\section*{Quantum-excited longitudinal emittance for steady-state microbunching}

\subsection*{Statement}

In a planar electron storage ring in which photon emission in bending fields is the source of longitudinal diffusion, the equilibrium longitudinal emittance is
\begin{equation}
\varepsilon_z=\frac{55}{96\sqrt3}\,\frac{r_e\bar\lambda_e\gamma^5}{a_L}\oint\frac{\beta_z(s)}{|R(s)|^3}\,ds .
\label{eq:main}
\end{equation}
Here $r_e=e^2/(4\pi\epsilon_0 m c^2)$ is the classical electron radius, $\bar\lambda_e=\hbar/(mc)$ the reduced Compton length, $\gamma$ the Lorentz factor and $R$ the local bend radius. The amplitude of longitudinal oscillation falls by the factor $e^{-a_L}$ in one turn. The function $\beta_z$ is the longitudinal beta function defined in \eqref{eq:beta}. At a point without dispersion the rms bunch length is $\sigma_z=\sqrt{\varepsilon_z\beta_z}$.

If the dispersion-dependent part of the radiation loss integrates to zero over a turn, then
\begin{equation}
a_L=\frac23\,r_e\gamma^3\oint\frac{ds}{R^2},
\qquad
\varepsilon_z=\frac{55}{64\sqrt3}\,\bar\lambda_e\gamma^2\,
\frac{\oint\beta_z|R|^{-3}ds}{\oint R^{-2}ds}.
\label{eq:corollary}
\end{equation}

\subsection*{Conventions and premises}

The path coordinate along the reference orbit is $s$, and a prime means $d/ds$. The horizontal offset is $x$, positive outwards where $R>0$; $R$ carries a sign, so that bends in both directions are covered. The coordinate $z$ is positive for a particle ahead of the reference particle. The relative energy deviation is $\delta=(E-E_0)/E_0$ with $E_0=\gamma mc^2$. The premises are as follows.

\begin{enumerate}
\item The motion is linear. The electrons are ultrarelativistic: their speed is set to $c$ except in the velocity term $\delta/\gamma^2$ of the slippage.
\item A short modulator at $s=0$ changes $\delta$ by $hz$. The mean radiated energy is restored there by an amount independent of $\delta$. The dispersion $D$ and its slope $D'$ vanish at this place.
\item Photons leave along the direction of motion at independent random times. Their spectrum is the synchrotron spectrum for the local radius $R$.
\item The loss per turn is small. Results are kept to leading order in it, with $a_L\ll1$ and $a_L\ll|\sin\mu|$, where $\mu$ is the longitudinal phase advance per turn. The horizontal and longitudinal multipliers of the one-turn map are well separated on the scale of the loss per turn.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: a longitudinal coordinate free of betatron motion.}
Without radiation, the linear equations are
\begin{equation}
x''=-K x+\frac{\delta}{R},\qquad
D''=-K D+\frac1R,\qquad
z'=-\frac{x}{R}+\frac{\delta}{\gamma^2},
\end{equation}
where $K(s)$ is the horizontal focusing strength. The first term in $z'$ is the longer path on the outside of a bend; the second is the larger speed at higher energy. Define
\begin{equation}
X=x-D\delta,\qquad Z=z+D'x-Dx'.
\label{eq:Z}
\end{equation}
Then $X''=-KX$, so $X$ is independent of $\delta$. For $Z$, the focusing terms cancel:
\begin{equation}
(D'x-Dx')'=D''x-Dx''=\frac{x}{R}-\frac{D\delta}{R}.
\end{equation}
Adding $z'$ removes $x/R$ and leaves
\begin{equation}
Z'=\left(\frac1{\gamma^2}-\frac{D}{R}\right)\delta .
\label{eq:slip}
\end{equation}
The pair $(Z,\delta)$ is therefore closed between modulator passages. At the modulator $D=D'=0$, hence $Z=z$, and the kick is $\delta\to\delta+hZ$. The pair is closed over the whole turn.

A photon of energy $u$ changes $\delta$ by $-u/E_0$. Collinear emission leaves $x$, $x'$ and $z$ unchanged, and \eqref{eq:Z} contains no $\delta$ in the definition of $Z$. Emission therefore changes the longitudinal pair by
\begin{equation}
Z\to Z,\qquad \delta\to\delta-\frac{u}{E_0},
\label{eq:kick}
\end{equation}
even where the dispersion is nonzero.

\paragraph{Step 2: beta function and action.}
Let $f(s)=\int_0^s(\gamma^{-2}-D/R)\,ds'$ be the slippage accumulated after the modulator, and let $F$ be its value over the full turn. Starting at $s$, a particle meets the slippage $F-f$, the modulator, and the slippage $f$. The lossless one-turn matrix for $(Z,\delta)^T$ is
\begin{equation}
\hat M=
\begin{pmatrix}1&f\\0&1\end{pmatrix}
\begin{pmatrix}1&0\\h&1\end{pmatrix}
\begin{pmatrix}1&F-f\\0&1\end{pmatrix}.
\end{equation}
Its determinant is 1 and its trace is $2+hF$. For stable motion, $-4<hF<0$, write
\begin{equation}
\hat M=I\cos\mu+B\sin\mu,\qquad
B=\begin{pmatrix}\alpha_z&\beta_z\\-\kappa_z&-\alpha_z\end{pmatrix},
\qquad \beta_z\kappa_z-\alpha_z^2=1 .
\end{equation}
The trace gives $\cos\mu=1+hF/2$, and the upper right element gives
\begin{equation}
\beta_z(s)=\frac{F+h f(s)\,[F-f(s)]}{\sin\mu}.
\label{eq:beta}
\end{equation}
The sign of $\sin\mu$ is chosen so that $\beta_z>0$. This choice holds around the ring: $\beta_z\kappa_z=1+\alpha_z^2$ forbids a zero of the continuous function $\beta_z$.

Define the action
\begin{equation}
J_z=\frac12\left(\kappa_zZ^2+2\alpha_zZ\delta+\beta_z\delta^2\right)
=\frac12Y^TGY,\qquad
Y=\begin{pmatrix}Z\\\delta\end{pmatrix},\quad
G=\begin{pmatrix}\kappa_z&\alpha_z\\\alpha_z&\beta_z\end{pmatrix}.
\label{eq:action}
\end{equation}
With $S=\begin{pmatrix}0&1\\-1&0\end{pmatrix}$ one has $G=-SB$. Let $T$ transport $Y$ from one place to another without loss. Then $B$ becomes $TBT^{-1}$. Since $\det T=1$, also $ST=(T^{-1})^TS$, so $G$ becomes $(T^{-1})^TGT^{-1}$. Thus $J_z$ is conserved in lossless transport, including a full turn.

The emittance is defined by $\varepsilon_z=\langle J_z\rangle$, with $Y$ measured from the closed orbit that includes the mean loss.

\paragraph{Step 3: diffusion by photon emission.}
The radiated power and the critical photon energy on a circle of radius $|R|$ are
\begin{equation}
P=\frac23\,\frac{r_emc^3\gamma^4}{R^2},\qquad
u_c=\frac32\,\frac{\hbar c\gamma^3}{|R|}.
\end{equation}
With $\xi=u/u_c$, the number of photons per unit time and unit photon energy is
\begin{equation}
n(u)=\frac{P}{u_c^2}\,\frac{S_\gamma(\xi)}{\xi},\qquad
S_\gamma(\xi)=\frac{9\sqrt3}{8\pi}\,\xi\int_\xi^\infty K_{5/3}(y)\,dy ,
\end{equation}
where $K_{5/3}$ is a modified Bessel function. For independent emissions, the variance of the energy lost grows at the rate
\begin{equation}
\int_0^\infty u^2n(u)\,du=Pu_c\int_0^\infty\xi S_\gamma(\xi)\,d\xi .
\end{equation}
Exchanging the order of integration gives
\begin{equation}
\int_0^\infty\xi S_\gamma\,d\xi
=\frac{9\sqrt3}{8\pi}\int_0^\infty\frac{y^3}{3}K_{5/3}(y)\,dy
=\frac{9\sqrt3}{8\pi}\,\frac43\,
\Gamma\!\left(\tfrac{17}{6}\right)\Gamma\!\left(\tfrac76\right).
\end{equation}
The recurrence $\Gamma(q+1)=q\Gamma(q)$ and the reflection formula $\Gamma(\tfrac16)\Gamma(\tfrac56)=2\pi$ turn the product of gamma functions into $55\pi/108$. Hence
\begin{equation}
\int_0^\infty\xi S_\gamma(\xi)\,d\xi=\frac{55}{24\sqrt3}.
\label{eq:moment}
\end{equation}
Division by $cE_0^2$ converts the rate for energy into the growth of the variance of $\delta$ per unit path length:
\begin{equation}
d(s)=\frac{55}{24\sqrt3}\,\frac{Pu_c}{cE_0^2}
=\frac{55}{24\sqrt3}\,\frac{r_e\bar\lambda_e\gamma^5}{|R|^3}.
\label{eq:diffusion}
\end{equation}
The factors $2/3$ and $3/2$ cancel, and $\hbar/(mc)$ supplies $\bar\lambda_e$. By \eqref{eq:kick}, the noise enters through $\delta$ alone. Equation \eqref{eq:action} therefore gives an action growth of $\frac12\beta_z d\,ds$ in the path element $ds$. Conservation of $J_z$ allows these contributions to be added around the ring:
\begin{equation}
q=\frac12\oint\beta_z(s)\,d(s)\,ds .
\label{eq:growth}
\end{equation}

\paragraph{Step 4: damping.}
The mean loss depends on the particle coordinates and makes the one-turn matrix $M$ of $(Z,\delta)$ contract areas. Terms that connect this pair with betatron motion change the longitudinal multipliers at second order in the loss, because the unperturbed multipliers are separated. To first order the longitudinal block suffices. Write its determinant as $e^{-2a_L}$. Then $M=e^{-a_L}\hat M_1$ with $\det\hat M_1=1$, so oscillation amplitudes fall by $e^{-a_L}$ per turn. To leading order $\hat M_1$ has the beta function of $\hat M$, and damping multiplies the action by $e^{-2a_L}$.

For the value of $a_L$, note that $P\propto E^2$ at a fixed magnetic field. The relative loss per unit length for a particle with deviation $\delta$ is
\begin{equation}
w(s)\left[1+2\delta+g(s)x\right],\qquad
w=\frac{P}{cE_0}=\frac23\,\frac{r_e\gamma^3}{R^2},
\end{equation}
where $g$ collects the changes of path length and field with $x$. Put $x=X+D\delta$. The derivative of $\delta'$ with respect to $\delta$ is $-w(2+gD)$; in \eqref{eq:slip}, $Z'$ does not depend on $Z$. Liouville's formula for the determinant of a linear system yields
\begin{equation}
2a_L=\oint w\,(2+gD)\,ds .
\end{equation}
The modulator has unit determinant and adds nothing. When $\oint wgD\,ds=0$, this is the first equation in \eqref{eq:corollary}. In that case $a_L=U_0/E_0$, where $U_0$ is the energy radiated per turn.

\paragraph{Step 5: equilibrium.}
After one turn the mean action is
\begin{equation}
\langle J_z\rangle_{n+1}=e^{-2a_L}\langle J_z\rangle_n+q .
\end{equation}
Damping of the noise within the turn in which it arises changes $q$ at higher order in the loss. The stationary solution is
\begin{equation}
\varepsilon_z=\frac{q}{1-e^{-2a_L}}\simeq\frac{q}{2a_L}
=\frac1{4a_L}\oint\beta_z(s)\,d(s)\,ds .
\label{eq:balance}
\end{equation}
Insertion of \eqref{eq:diffusion} gives the factor $\frac14\cdot\frac{55}{24\sqrt3}=\frac{55}{96\sqrt3}$ and proves \eqref{eq:main}. Insertion of the first equation in \eqref{eq:corollary} then proves the second.

\paragraph{Step 6: bunch length.}
It remains to connect the mean action with the beam size. In coordinates in which $\hat M$ is a rotation by $\mu$, the covariance matrix of $Y$ splits into an isotropic part and a part that turns by $2\mu$ per turn. The source of the turning part has a magnitude no larger than that of the isotropic source, because the noise covariance has no negative eigenvalue. Summed over all earlier turns, the ratio of the two parts is at most
\begin{equation}
\left|\frac{1-e^{-2a_L}}{1-e^{-2a_L+2i\mu}}\right|
\simeq\frac{a_L}{|\sin\mu|}\ll1 .
\end{equation}
The isotropic part remains. Transformed back to $(Z,\delta)$, it reads
\begin{equation}
\langle YY^T\rangle=\varepsilon_z
\begin{pmatrix}\beta_z&-\alpha_z\\-\alpha_z&\kappa_z\end{pmatrix}.
\end{equation}
Its contraction with $G/2$ returns $\varepsilon_z$, as the definition requires. Where $D=D'=0$, the coordinates $Z$ and $z$ coincide, so $\sigma_z^2=\varepsilon_z\beta_z$. This completes the proof.

\subsection*{Numerical illustration: a ring with a damping wiggler}

Consider a model ring for a microbunched EUV source at $E_0=$ 800 MeV, so that $\gamma=$ 1566. Its main dipoles have an assumed radius $R_b=$ 2 m and turn the beam by $2\pi$ in total. The damping wiggler has an assumed length $L_w=$ 20 m and an assumed peak field $B_w=$ 1.5 T. Its field is sinusoidal over whole periods. The smallest bend radius in it is
\begin{equation}
R_w=\frac{E_0}{ecB_w},
\end{equation}
which is 1.78 m.

Over a period, the mean of $\cos^2$ is $1/2$ and the mean of $|\cos|^3$ is $4/(3\pi)$. Let $\beta_b$ and $\beta_w$ be the means of $\beta_z$ in the dipoles and in the wiggler, each weighted with $|R|^{-3}$. Then
\begin{equation}
\oint\frac{ds}{R^2}=\frac{2\pi}{R_b}+\frac{L_w}{2R_w^2},\qquad
\oint\frac{\beta_z}{|R|^3}ds=\frac{2\pi\beta_b}{R_b^2}+\frac{4L_w\beta_w}{3\pi R_w^3}.
\label{eq:model}
\end{equation}
The assumed means are $\beta_b=$ 0.15 mm and $\beta_w=$ 0.1 mm. The dispersion-dependent loss is assumed to integrate to zero, and premise 4 is assumed to hold.

The two integrals are 6.30 m$^{-1}$ and 0.386 km$^{-1}$. The energy loss per turn is $U_0=$ 36.3 keV, and the amplitude damping per turn is $a_L=$ 4.54 × 10⁻⁵. Equation \eqref{eq:main} gives
\begin{equation}
\varepsilon_z=0.0288\ \mathrm{nm}.
\end{equation}

The same ring without the wiggler, with $\beta_b$ unchanged, would have an emittance of 0.0352 nm. The wiggler lowers the emittance because its ratio of excitation to damping is below that of the dipoles. By \eqref{eq:model} this condition is
\begin{equation}
\frac{8\beta_w}{3\pi R_w}<\frac{\beta_b}{R_b}.
\end{equation}

How strong can the wiggler field be before the wiggler no longer lowers the emittance? The plot shows $\varepsilon_z$ against $B_w$ for three values of $\beta_w$, with $E_0=$ 800 MeV, $R_b=$ 2 m, $L_w=$ 20 m and $\beta_b=$ 0.15 mm held fixed; the horizontal line is the ring without the wiggler. For $\beta_w=$ 0.1 mm the emittance first falls, passes through a minimum and climbs back to the line at $B_w=$ 2.36 T, while a smaller $\beta_w$ moves this crossing to a higher field.

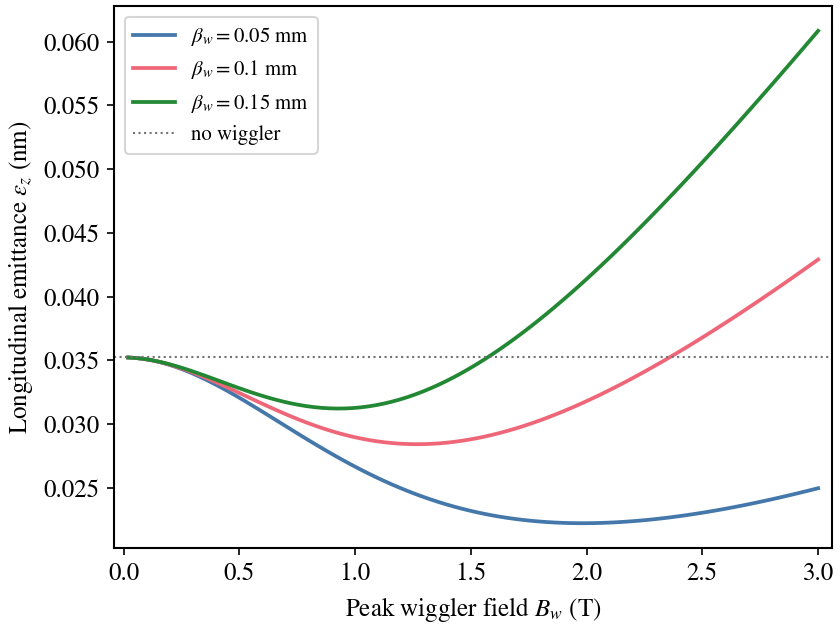

For a chosen rms bunch length of 3 nm at a dispersion-free radiator point, the relation $\beta_z=\sigma_z^2/\varepsilon_z$ requires a local beta function of 313 nm, with the integrals in \eqref{eq:model} held at their stated values.